# Excess noise of a one-sided cross-talk chain

Silicon avalanche diodes stand in a line. Light from an avalanche in one diode can trigger the neighbour on its right and no other diode. The model rests on these premises and conventions:

- A *primary* is an avalanche that was not triggered by another avalanche. The number $K$ of primaries in one counting gate is Poisson distributed with mean $\lambda>0$.
- Each avalanche triggers one further avalanche with probability $p$, where $0\le p<1$, and none with probability $1-p$. These trials are independent of each other and of $K$.
- A cascade and the recharge after it take zero time, so every primary meets a row of ready diodes. There is no afterpulsing.
- Every avalanche adds one unit to the count $S$ of the gate.
- A *cluster* is a primary together with all avalanches that descend from it. Its size is $N\ge 1$.

The excess noise factor compares the relative variance of the count with that of the primaries:

$$F=\frac{\operatorname{Var}S/(\mathrm E S)^2}{\operatorname{Var}K/(\mathrm E K)^2}=\frac{\lambda\operatorname{Var}S}{(\mathrm E S)^2}.$$

The second form uses $\operatorname{Var}K=\mathrm E K=\lambda$. In Problems 1 to 5 the row has no right-hand end. Problems 6 and 7 give it one.

## Problem 1: How large is a cluster?

Find $P(N\ge n)$ and $P(N=n)$ for $n=1,2,3,\dots$

**Predict first.** Which trials must succeed for a cluster to reach size 3? Does the trial of the third avalanche matter?

**Solution.** A cluster reaches size 3 when the first avalanche triggers the second and the second triggers the third. The trial of the third avalanche decides about size 4, so it does not matter here. In general, size $n$ needs $n-1$ successes in a row:

$$P(N\ge n)=p^{\,n-1}.$$

The cluster stops at exactly $n$ if it reaches $n$ but not $n+1$:

$$P(N=n)=p^{\,n-1}-p^{\,n}=(1-p)\,p^{\,n-1}.$$

This is the geometric distribution on $1,2,3,\dots$ The sum of the first $n$ probabilities is $1-p^{\,n}$, which tends to 1. A cluster is therefore finite with probability one, although the row is endless.

## Problem 2: Mean and spread of the cluster size

Find $\mathrm E N$, $\mathrm E N^2$ and $\operatorname{Var}N$.

**Predict first.** The tail probabilities $P(N\ge n)$ are simpler than the probabilities $P(N=n)$. Can you write $N$ and $N^2$ as sums that stop at $n=N$, so that the tails suffice?

**Solution.** Counting ones gives $N$, and adding the first $N$ odd numbers gives $N^2$:

$$N=\sum_{n=1}^{N}1,\qquad N^2=\sum_{n=1}^{N}(2n-1).$$

The term with index $n$ is present when $N\ge n$. All terms are positive, so expectation and sum may be exchanged:

$$\mathrm E N=\sum_{n=1}^{\infty}P(N\ge n),\qquad \mathrm E N^2=\sum_{n=1}^{\infty}(2n-1)\,P(N\ge n).$$

The geometric series and its derivative with respect to $p$ supply the two sums that are needed:

$$\sum_{n=1}^{\infty}p^{\,n-1}=\frac1{1-p},\qquad \sum_{n=1}^{\infty}n\,p^{\,n-1}=\frac1{(1-p)^2}.$$

Hence

$$\mathrm E N=\frac1{1-p},\qquad \mathrm E N^2=\frac{2}{(1-p)^2}-\frac1{1-p}=\frac{1+p}{(1-p)^2}.$$

Subtracting the squared mean leaves

$$\operatorname{Var}N=\frac{p}{(1-p)^2}.$$

**Check by a second route.** After a successful first trial, the triggered avalanche heads a cluster $N'$ with the same distribution as $N$. Thus $N=1$ with probability $1-p$, and $N=1+N'$ with probability $p$. Taking the mean of the square gives

$$\mathrm E N^2=1+2p\,\mathrm E N+p\,\mathrm E N^2.$$

Solving for $\mathrm E N^2$ with $\mathrm E N=1/(1-p)$ returns $(1+p)/(1-p)^2$.

## Problem 3: From one cluster to a whole gate

The count is $S=N_1+N_2+\dots+N_K$, with independent clusters that all have the distribution of $N$. Find $\mathrm E S$ and $\operatorname{Var}S$.

**Predict first.** Two things vary from gate to gate: the number of clusters and their sizes. Which contribution to the variance would remain if every cluster had the same size?

**Solution.** Hold $K$ fixed. The sum then has mean $K\,\mathrm E N$ and variance $K\operatorname{Var}N$. Averaging the conditional mean over $K$ gives

$$\mathrm E S=\lambda\,\mathrm E N=\frac{\lambda}{1-p}.$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}S=\underbrace{\lambda\operatorname{Var}N}_{\text{sizes}}+\underbrace{\lambda(\mathrm E N)^2}_{\text{number}}=\lambda\,\mathrm E N^2.$$

The second contribution is the one that remains for clusters of equal size. For the geometric cluster the total is

$$\operatorname{Var}S=\frac{\lambda(1+p)}{(1-p)^2}.$$

## Problem 4: The excess noise factor

Insert the moments of $S$ into the definition of $F$.

**Predict first.** Will the answer depend on $\lambda$? Will the factors $1-p$ survive?

**Solution.** The general result of Problem 3 gives

$$F=\frac{\lambda\cdot\lambda\,\mathrm E N^2}{\lambda^2(\mathrm E N)^2}=\frac{\mathrm E N^2}{(\mathrm E N)^2}=1+\frac{\operatorname{Var}N}{(\mathrm E N)^2}.$$

The mean number of primaries cancels. With the geometric moments the factors $(1-p)^2$ cancel too:

$$\boxed{F=1+p}$$

The last form of $F$ shows where the noise comes from. Clusters of one fixed size would give $F=1$, whatever that size is, because they scale the signal and its fluctuation alike. The excess $p$ is the relative variance of the cluster size.

## Problem 5: Read $p$ from the counts

The first diode of a very long row is lit, and the row is treated as endless. Invented readings over many gates give a mean count of 50 and a variance of 75. Treat them as the exact moments of $S$, and find $p$ and $\lambda$.

**Predict first.** The mean count fixes the combination $\lambda/(1-p)$. Which ratio of the two readings is free of $\lambda$?

**Solution.** Both moments are proportional to $\lambda$, so their ratio depends on $p$ alone:

$$r=\frac{\operatorname{Var}S}{\mathrm E S}=\frac{1+p}{1-p}.$$

This ratio differs from $F$ by the factor $1/(1-p)$, which is the mean cluster size. Solving for $p$, and then using the mean count, gives

$$p=\frac{r-1}{r+1},\qquad \lambda=(1-p)\,\mathrm E S.$$

The readings have $r=$ 1.50. They yield $p=$ 0.200 and $\lambda=$ 40 primaries per gate. The excess noise factor of the endless row is then $1+p=$ 1.20.

## Problem 6: Give the row an end

The row now has $M$ diodes. Each primary starts in any of them with equal probability, independently of the other primaries. The last diode has no right-hand neighbour, so a cascade that reaches it stops there. Find the first two moments of the cluster size, $\mu_1=\mathrm E N$ and $\mu_2=\mathrm E N^2$.

**Predict first.** A cluster of size $n$ occupies $n$ adjacent diodes. From how many starting positions can a cluster reach this size?

**Solution.** The starting diode and the $n-1$ diodes to its right must all exist, which leaves $M-n+1$ starting positions out of $M$. The $n-1$ trials must also succeed. Therefore

$$P(N\ge n)=\Bigl(1-\frac{n-1}{M}\Bigr)p^{\,n-1},\qquad 1\le n\le M,$$

and the probability is zero for $n>M$. The tail formulas of Problem 2 hold for any cluster size, so

$$\mu_1=\sum_{n=1}^{M}\Bigl(1-\frac{n-1}{M}\Bigr)p^{\,n-1},\qquad \mu_2=\sum_{n=1}^{M}(2n-1)\Bigl(1-\frac{n-1}{M}\Bigr)p^{\,n-1}.$$

**Predict again.** Infinite sums are easier than finite ones. What must be corrected if both sums are extended to infinity?

The terms beyond $n=M$ must be taken out again. Write $k=n-1$ in the extended sums. They need

$$\sum_{k=0}^{\infty}k\,p^k=\frac{p}{(1-p)^2},\qquad \sum_{k=0}^{\infty}k(2k+1)\,p^k=\frac{p(3+p)}{(1-p)^3}.$$

The second sum follows from $\sum k^2p^k=p(1+p)/(1-p)^3$. The extended sums are thus

$$\frac1{1-p}-\frac{p}{M(1-p)^2}\qquad\text{and}\qquad \frac{1+p}{(1-p)^2}-\frac{p(3+p)}{M(1-p)^3}.$$

In the surplus terms, set $n=M+1+k$ with $k\ge0$. The bracket $1-(n-1)/M$ becomes $-k/M$, so removing these terms adds

$$\frac{p^M}{M}\sum_{k=0}^{\infty}k\,p^k\qquad\text{and}\qquad \frac{p^M}{M}\sum_{k=0}^{\infty}(2M+2k+1)\,k\,p^k$$

to $\mu_1$ and $\mu_2$. The same two standard sums finish the work:

$$\mu_1=\frac1{1-p}\left[1-\frac{p(1-p^M)}{M(1-p)}\right],$$

$$\mu_2=\frac1{(1-p)^2}\left[1+p-\frac{p(3+p)(1-p^M)}{M(1-p)}+2p^{M+1}\right].$$

For $M=1$ both expressions reduce to 1, as they must for a diode without a neighbour.

## Problem 7: The evenly lit row

Use the $p$ of Problem 5 for evenly lit rows of 4, 16 and 64 diodes. Find their excess noise factors and the leading effect of the end. Then find the count statistics of the row of 16 diodes, with the same mean number of primaries $\lambda$ as in Problem 5.

**Predict first.** The end cuts some clusters short. This lowers both $\mu_2$ and $\mu_1^2$. Which of them wins in the ratio when the row is long?

**Solution.** The clusters of different primaries are still independent and identically distributed, because each starting position is drawn independently. Problem 4 therefore applies with the new moments:

$$F_M=\frac{\mu_2}{\mu_1^2}.$$

For a long row at fixed $p$, the terms with $p^M$ vanish faster than any power of $1/M$. To first order in $1/M$ the remaining terms give

$$F_M= 1+p+\frac{2p(1+p)-p(3+p)}{M(1-p)}+O(M^{-2})=1+p-\frac pM+O(M^{-2}).$$

The fall of $\mu_2$ wins when $p>0$, and the end lowers the excess noise factor of a long row. The first-order result has a direct reading. A primary triggers a second avalanche if it does not sit in the last diode and its trial succeeds:

$$P(N\ge2)=p\Bigl(1-\frac1M\Bigr)=p-\frac pM.$$

To this order, the excess noise is the probability that a primary has a follower. In the endless row this probability is $p$, and the boxed result of Problem 4 returns.

The full moments and the first-order formula give:

| Diodes $M$ | Mean cluster size $\mu_1$ | $F_M=\mu_2/\mu_1^2$ | $1+p-p/M$ |
|---:|---:|---:|---:|
| 4 | 1.1720 | 1.1386 | 1.1500 |
| 16 | 1.2305 | 1.1868 | 1.1875 |
| 64 | 1.2451 | 1.1968 | 1.1969 |
| endless | 1.2500 | 1.2000 | 1.2000 |

In this table $F_M$ rises with the length of the row and stays below the endless value.

The excess noise factor $F_M$ is plotted against the trigger probability $p$ for evenly lit rows of 4, 16 and 64 diodes, together with the line $1+p$ of the endless row; the vertical line marks the $p$ of Problem 5. All curves start from $F_M=1$ at $p=0$, and for $p>0$ the finite rows lie below the endless one, the shortest row farthest below. Each finite row passes through a maximum and then falls as $p$ approaches 1, while the endless row keeps rising.

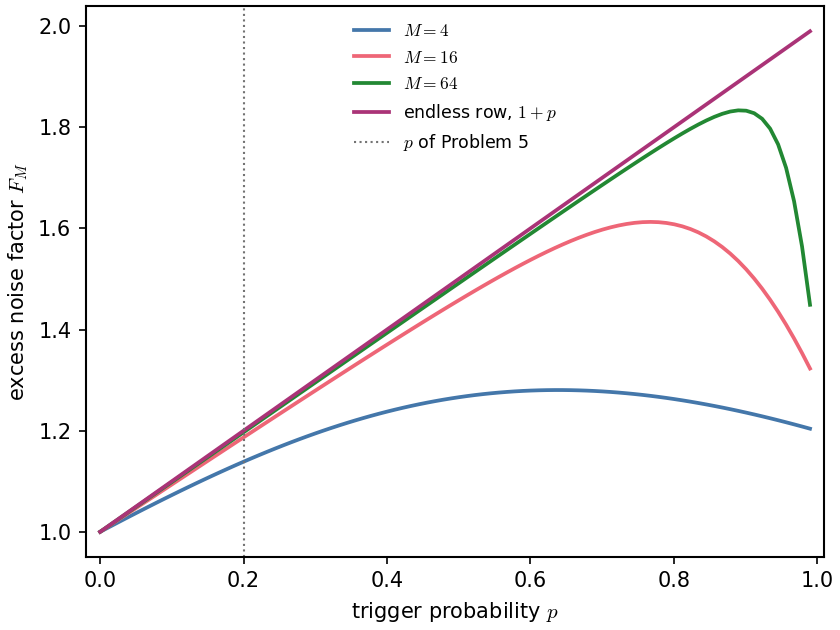

**One last prediction.** For the row of 16 diodes, is the relative standard deviation of the count larger or smaller than that of the primaries?

Problem 3 gives the mean count and the standard deviation:

$$\mathrm E S=\lambda\mu_1,\qquad \sigma_S=\sqrt{\lambda\mu_2}.$$

Their values are 49.2 and 8.48. The relative standard deviation is

$$\frac{\sigma_S}{\mathrm E S}=\sqrt{\frac{F_M}{\lambda}},$$

which is 17.2 percent, against 15.8 percent for the primaries themselves. It is larger, since $F_M>1$ here.

A Poisson count without cross-talk has the same relative standard deviation if its mean is $\lambda/F_M$, which is 33.7 here. Cross-talk raises the mean count of this row above $\lambda$, yet its relative precision is that of fewer primaries. In the endless row the equivalent number is $\lambda/(1+p)$, or 33.3 for the same light.